# Burst and steady growth when adsorbates decompose and reopen sites

## Statement

An aminosilane vapour meets a flat, hot silicon oxide surface at time $t=0$. Every reactive site is then free. A free site captures a molecule at rate $a$. A captured molecule decomposes at rate $d$, leaves its silicon in the film, and puts one fresh free site in place of the one it occupied. With constant $a>0$ and $d>0$, the mean number of molecules captured per initial site up to time $t$ is

$$
U(t)=\frac{ad}{a+d}\,t+\left(\frac{a}{a+d}\right)^2\left[1-e^{-(a+d)t}\right].
$$

The first term is steady growth and the second is a burst that saturates. With the abbreviations

$$
k=a+d,\qquad \theta_\infty=\frac{a}{k},\qquad v=\frac{ad}{k},\qquad B=\theta_\infty^2,
$$

the result reads $U(t)=vt+B(1-e^{-kt})$. The late-time line $vt+B$ has slope $v$ and intercept $B$. The intercept is the square of the stationary coverage, not the coverage itself.

## Conventions and premises

Both $a$ and $d$ are rates per site, with unit 1/s. The rate $a$ contains the vapour pressure and the reaction probability, which are held fixed during the exposure. The coverage $\theta(t)$ is the fraction of sites occupied by an intact adsorbate. The uptake $U(t)$ counts every capture since $t=0$, whether or not the molecule has since decomposed. It is therefore the sum of two parts,

$$
U(t)=\theta(t)+D(t),
$$

where $D(t)$ is the number of decomposed molecules per initial site.

The premises are:

1. The surface is flat and uniformly exposed, so that all sites have the same $a$ and $d$.
2. Each site holds at most one adsorbate.
3. Adsorbates leave the intact state by decomposition alone; there is no desorption.
4. Each decomposition returns one free site, so the number of sites is conserved.
5. The rates depend neither on the occupation of neighbouring sites nor on the age of an adsorbate.

The model aminosilane carries one silicon atom per molecule. The silicon taken up per area is then $n_sU$, where $n_s$ is the initial number of sites per area.

## First derivation: balance of sites

Captures occur on the free fraction $1-\theta$, and decompositions on the occupied fraction $\theta$. A capture raises the coverage and a decomposition lowers it, so

$$
\frac{d\theta}{dt}=a(1-\theta)-d\,\theta=a-k\theta,\qquad \theta(0)=0.
$$

Multiplication by $e^{kt}$ turns the equation into

$$
\frac{d}{dt}\left(e^{kt}\theta\right)=a\,e^{kt}.
$$

Integration from 0 to $t$ gives $e^{kt}\theta(t)=(a/k)(e^{kt}-1)$, and hence

$$
\theta(t)=\frac{a}{k}\left(1-e^{-kt}\right).
$$

The uptake grows with every capture and is not reduced by a decomposition. Its rate is therefore

$$
\frac{dU}{dt}=a\,[1-\theta(t)]
=a\left[1-\frac ak+\frac ak e^{-kt}\right]
=\frac{ad}{k}+\frac{a^2}{k}e^{-kt},
$$

where $1-a/k=d/k$ was used. With $U(0)=0$, integration yields

$$
U(t)=\frac{ad}{k}\,t+\frac{a^2}{k}\int_0^t e^{-kx}\,dx
=\frac{ad}{k}\,t+\frac{a^2}{k^2}\left(1-e^{-kt}\right).
$$

This is the stated result.

The decomposed part follows by subtraction:

$$
D(t)=U(t)-\theta(t)=\frac{ad}{k}\,t-\frac{ad}{k^2}\left(1-e^{-kt}\right).
$$

Its derivative is $(ad/k)(1-e^{-kt})=d\,\theta(t)$, as the meaning of $D$ requires. This form also explains the square in $B$. At late times the occupied sites contribute $\theta_\infty=a/k$ to the intercept of $U$. The decomposed part contributes $-ad/k^2$, because decomposition cannot proceed at its full rate until the surface has filled. The sum is $a/k-ad/k^2=a^2/k^2$.

## Second derivation: history of one site

This route follows a single site and its successors instead of a surface average. The site waits for a capture, then waits for the decomposition, then waits for the next capture, and so on. Let the waiting times for capture be independent random variables with density $f(t)=a e^{-at}$. Let the adsorbate lifetimes be independent of these and of one another, with density $g(t)=d\,e^{-dt}$.

The $n$-th capture happens at a time $T_n$ that is the sum of $n$ waiting times and $n-1$ lifetimes. The number of captures up to $t$ is the number of indices $n$ with $T_n\le t$. Its mean is

$$
U(t)=\sum_{n=1}^{\infty}P(T_n\le t).
$$

For $s>0$, the Laplace transforms of the two densities are

$$
\hat f(s)=\int_0^\infty e^{-st}f(t)\,dt=\frac{a}{s+a},\qquad
\hat g(s)=\frac{d}{s+d}.
$$

The density of a sum of independent variables has the product of their transforms. The density of $T_n$ thus has the transform $\hat f^{\,n}\hat g^{\,n-1}$. Its integral from 0 to $t$, which is $P(T_n\le t)$, has this transform divided by $s$. All terms are nonnegative, so the sum and the Laplace integral may be exchanged. Since $0<\hat f\hat g<1$, the geometric series converges:

$$
\hat U(s)=\frac1s\sum_{n=1}^{\infty}\hat f^{\,n}\hat g^{\,n-1}
=\frac{\hat f}{s\,(1-\hat f\hat g)}.
$$

The denominator contains

$$
1-\hat f\hat g=\frac{(s+a)(s+d)-ad}{(s+a)(s+d)}
=\frac{s(s+k)}{(s+a)(s+d)}.
$$

Insertion gives

$$
\hat U(s)=\frac{a(s+d)}{s^2(s+k)}.
$$

Now write this as $A/s^2+C/s+E/(s+k)$. Multiplication by $s^2$ and evaluation at $s=0$ give $A=ad/k$. Multiplication by $s+k$ and evaluation at $s=-k$ give

$$
E=\frac{a(d-k)}{k^2}=-\frac{a^2}{k^2}.
$$

At large $s$ the function falls as $1/s^2$, so the terms in $1/s$ cancel and $C=-E=a^2/k^2$. Hence

$$
\hat U(s)=\frac{ad}{k}\,\frac1{s^2}+\frac{a^2}{k^2}\left(\frac1s-\frac1{s+k}\right).
$$

The functions $t$, $1$ and $e^{-kt}$ have the transforms $1/s^2$, $1/s$ and $1/(s+k)$. A nondecreasing, right-continuous function is determined by its finite Laplace transform on $s>0$. The mean number of captures is such a function, and therefore

$$
U(t)=\frac{ad}{k}\,t+\frac{a^2}{k^2}\left(1-e^{-kt}\right).
$$

The coverage equation was not used. The two derivations agree term by term.

## What each route assumes

**Balance of sites.** This route needs the mean capture flux to be $a(1-\theta)$ and the mean decomposition flux to be $d\theta$. It does not require the histories of different sites to be statistically independent, because averages add whether or not the sites are correlated. Constant rates enter when the equation is integrated. If the pressure makes $a$ a known function of time, the two balances

$$
\frac{d\theta}{dt}=a(t)(1-\theta)-d\,\theta,\qquad \frac{dU}{dt}=a(t)(1-\theta)
$$

remain valid under the other premises, but the closed result above no longer follows from them.

**History of one site.** This route needs the successive waiting times and lifetimes of a site to be independent, with distributions that do not change from one capture to the next. Exponential densities enter when $\hat f$ and $\hat g$ are evaluated. The expression $\hat U=\hat f/[s(1-\hat f\hat g)]$ precedes that step and also covers lifetimes that depend on age.

**Where the difference matters.** Keep exponential waiting for capture, but let the lifetime have any distribution with mean $1/d$ and finite variance $\sigma^2$. A full cycle from one capture to the next has mean and second moment

$$
\mu=\frac1a+\frac1d=\frac{k}{ad},\qquad
m_2=\frac1{a^2}+\sigma^2+\mu^2.
$$

The first capture takes the mean time $1/a$. The cycle time has a density, since it contains an exponential waiting time, and its second moment is finite. Under these conditions the renewal theorem gives the late-time line

$$
U(t)-\frac t\mu\;\longrightarrow\;\frac{m_2}{2\mu^2}-\frac1{a\mu}.
$$

The slope is $1/\mu=ad/k=v$, as before. For the intercept, insert $\mu$ and $m_2$:

$$
\frac12+\frac{d^2+a^2d^2\sigma^2}{2k^2}-\frac dk
=\frac{(k-d)^2+a^2d^2\sigma^2}{2k^2}
=\frac{a^2}{2k^2}\left(1+d^2\sigma^2\right).
$$

An exponential lifetime has $\sigma=1/d$ and returns $B=a^2/k^2$. A lifetime that is the same for every adsorbate has $\sigma=0$ and gives half that intercept. The steady slope thus depends on the mean lifetime, while the burst also depends on its spread.

## Limits and consequences

**No decomposition.** For $d\to0$ the slope vanishes, $B\to1$ and $k\to a$. The result becomes the self-limiting law $U_0(t)=1-e^{-at}$.

**Short exposure.** Expansion about $t=0$ gives

$$
U(t)=at-\frac{a^2t^2}{2}+\frac{a^2(a+d)t^3}{6}+O(t^4).
$$

The self-limiting law has the same first two terms and $a^3t^3/6$ as its third. Decomposition therefore first adds $a^2d\,t^3/6$. Three events lie behind this power: a capture, a decomposition and a second capture.

**High pressure.** For $a\to\infty$ at fixed $d$ and fixed $t>0$, the uptake tends to $1+dt$. It stops depending on pressure but continues to grow with exposure time. Saturation with pressure at a fixed pulse length is therefore no proof of a self-limiting reaction in this model.

**Sensitivity of steady growth.** From $1/v=1/a+1/d$ one obtains

$$
\frac{\partial\ln v}{\partial\ln a}=\frac dk=1-\theta_\infty,\qquad
\frac{\partial\ln v}{\partial\ln d}=\frac ak=\theta_\infty.
$$

The more fully the stationary surface is covered, the more closely the slope follows decomposition. Suppose both rates obey Arrhenius laws with activation energies $E_a$ and $E_d$ and with prefactors independent of temperature. The local activation energy of steady growth is then

$$
E_v=(1-\theta_\infty)E_a+\theta_\infty E_d.
$$

**Partly covered start.** If the exposure begins with coverage $\theta_0$, the site balance gives $\theta=\theta_\infty+(\theta_0-\theta_\infty)e^{-kt}$. Integration of $a(1-\theta)$ then yields

$$
U(t)=vt+\theta_\infty(\theta_\infty-\theta_0)\left(1-e^{-kt}\right).
$$

Here $U$ counts captures after the new start. The burst vanishes for $\theta_0=\theta_\infty$ and is negative for $\theta_0>\theta_\infty$, because the surface must first reopen sites before it captures at the steady rate.

## Worked example: one long pulse

Take a model aminosilane on a model silicon oxide surface with assumed rates $a=$ 5 1/s and $d=$ 0.2 1/s and an assumed site density of 2 nm$^{-2}$. These parameters give:

- a stationary coverage $\theta_\infty$ of 0.962;
- a burst $B$ of 0.925 molecules per site;
- a steady rate $v$ of 0.192 molecules per site and second;
- a relaxation time $1/k$ of 0.192 s.

The exposure divides as follows. All entries except the time are numbers per initial site.

| Time (s) | Coverage $\theta$ | Decomposed $D$ | Uptake $U$ | Self-limiting $U_0$ |
|---|---|---|---|---|
| 0.1 | 0.390 | 0.00424 | 0.394 | 0.393 |
| 1 | 0.956 | 0.156 | 1.11 | 0.993 |
| 5 | 0.962 | 0.925 | 1.89 | 1 |

At the last time the model surface has taken up 3.77 silicon atoms per nm$^2$. This exceeds the initial site density, which a self-limiting reaction with one molecule per site could not do.

The plot below shows the uptake $U$ against time for $a=$ 5 1/s and $d=$ 0.2 1/s, together with its late-time line $vt+B$ and the self-limiting law $U_0$. The uptake at first follows $U_0$ closely, then joins the line and keeps growing, while $U_0$ levels off at one molecule per site.

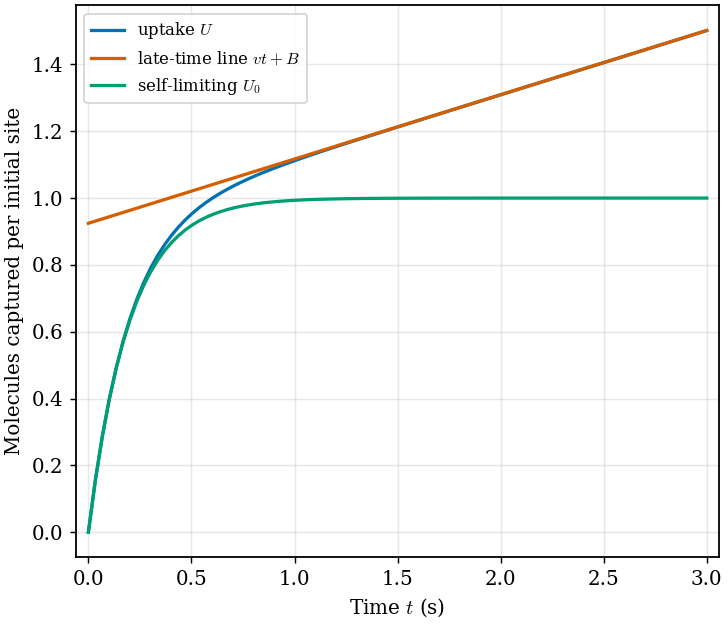

Doubling $a$ multiplies the steady rate by 1.02. Doubling $d$ instead multiplies it by 1.93. At these rates, steady growth responds more strongly to decomposition than to vapour supply, because $a>d$.

## Worked example: a purge and a second pulse

Stop the vapour after 5 s and purge for 5 s at the same temperature, without a coreactant. During the purge $a=0$, so no molecule is captured and the total uptake stays constant. The remaining adsorbates still decompose, and the coverage falls by the factor $e^{-dt_p}$, where $t_p$ is the purge time. It reaches 0.354.

A second pulse at the original pressure begins with this coverage. Its burst amplitude is $\theta_\infty(\theta_\infty-\theta_0)$, which equals 0.584 molecules per site. It is smaller than the first burst because the purge has reopened part of the surface and not all of it. A longer purge lowers $\theta_0$ and raises the second burst towards $B$.

## Worked example: both rates from a late-time line

The slope and intercept determine both rates. From $B=\theta_\infty^2$ and $v=d\theta_\infty=a(1-\theta_\infty)$ follow

$$
d=\frac{v}{\sqrt B},\qquad a=\frac{v}{1-\sqrt B},\qquad 0<B<1.
$$

Consider two made-up uptake readings, 1.5 molecules per site at 4 s and 1.9 at 6 s. The line through them has a slope of 0.200 1/s and an intercept of 0.700. The formulas give $a=$ 1.22 1/s and $d=$ 0.239 1/s.

The line omits the term $-Be^{-kt}$. With the inferred rates, this term has the magnitude 0.00201 at the first reading, against an uptake of 1.5. Reading the intercept as the coverage would give $d=v/B$, or 0.286 1/s, which is too large by the factor $1/\sqrt B$. The inference uses premise 5: by the intercept formula for general lifetimes, a different spread of lifetimes would assign other rates to the same line.